Tungsten CVD in a deep via: the radius at which the bottom starves

A closed cylindrical via of depth L and current open radius r can keep uniform tungsten growth only down to

r_c = L √[3 J Rg T / (2 v̄ p)]

Here J is the WF₆ uptake per wall area in mol/(m² s), p the WF₆ partial pressure at the mouth, T the temperature, Rg the gas constant and v̄ = √(8 Rg T/(π M)) the mean thermal speed for molar mass M.

Premises
- The sidewall takes up WF₆ at the constant flux J wherever WF₆ is present. The bottom disc takes up none.
- Transport is Knudsen diffusion in a long cylinder with diffuse wall scattering, so D = 2 r v̄/3.
- The gas is ideal, isothermal and in steady state at each value of r. The mouth concentration is c₀ = p/(Rg T).

Smallest model: one unknown
Place one node at the mouth, with fixed concentration c₀, and one at the bottom, with unknown concentration c₁. Each node supplies the half of the sidewall nearest to it. The link between them has length L and carries the uptake of the lower half:

π r² D (c₀ − c₁)/L = 2π r (L/2) J

Hence c₁ = c₀ − J L²/(r D). Inserting D gives

c₁ = c₀ − 3 J L²/(2 v̄ r²)

Setting c₁ = 0 gives r_c. In terms of pressure, the bottom value is

p_bottom = p [1 − (r_c/r)²]

For r < r_c this is negative, so no steady state can sustain J on the whole wall.

Comparison with the continuous via
At depth z, the gas flow must feed all the wall below z:

−π r² D dc/dz = 2π r J (L − z)

Integrating from the mouth gives

c(z) = c₀ − (2J/(r D)) (L z − z²/2)

This falls monotonically towards the bottom, where c(L) = c₀ − J L²/(r D). That equals c₁ exactly. The reason is that the average of L − z over the depth is L/2, the wall length fed through the single link.

Adding nodes changes nothing at the bottom. With N equal links, link j counted from the mouth causes a drop of [2(N − j) + 1] J L²/(N² r D). The odd numbers from 1 to 2N − 1 sum to N², so the total drop is again J L²/(r D).

Numbers for a model via
Conditions: L = 30 µm, growth rate G = 10 nm per minute, T = 700 K, p = 100 Pa. The molecular mass of WF₆ is 297.8 amu. The film has an assumed density of n = 6 × 10²² W atoms per cm³. Each WF₆ consumed leaves one W atom, so J = G n/N_A, with N_A the Avogadro constant.

- J = 1.66 × 10⁻⁵ mol/(m² s)
- v̄ = 223 m/s
- r_c = 76.5 nm

Bottom pressure from the one-unknown model:
- r = 200 nm: 85.4 Pa
- r = 100 nm: 41.5 Pa
- r = 50 nm: −134 Pa, so uniform growth is impossible

If deposition stops when r reaches r_c, an open core of diameter 153 nm remains.

Open radius r is the horizontal axis of the plot, which shows the bottom pressure at fixed L = 30 µm, G = 10 nm per minute, T = 700 K, p = 100 Pa and n = 6 × 10²² W atoms per cm³. As the via narrows, the pressure falls ever more steeply and crosses zero at r_c = 76.5 nm. The negative values to the left of r_c are not physical pressures but mean that no steady state can sustain J on the whole wall.

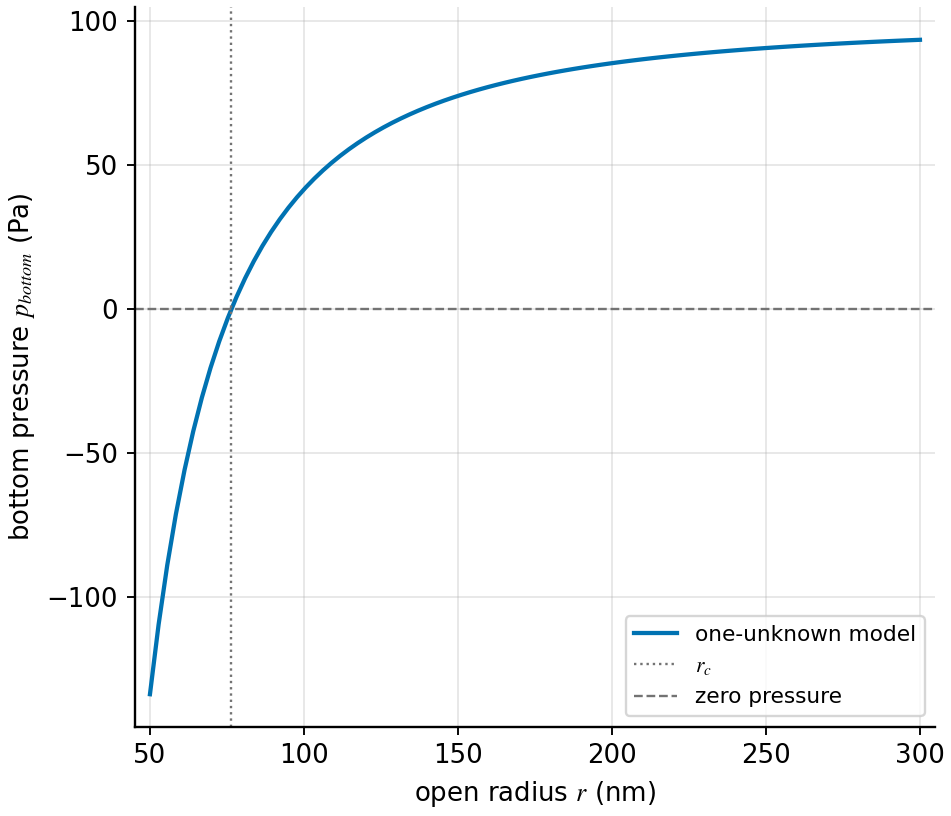

Effect of slower growth
Since J is proportional to G, r_c is proportional to √G at fixed L, T, p and n. At four times the growth rate, 40 nm per minute, this model via would starve at r_c = 153 nm. Slowing growth by a factor of four therefore halves the starvation radius.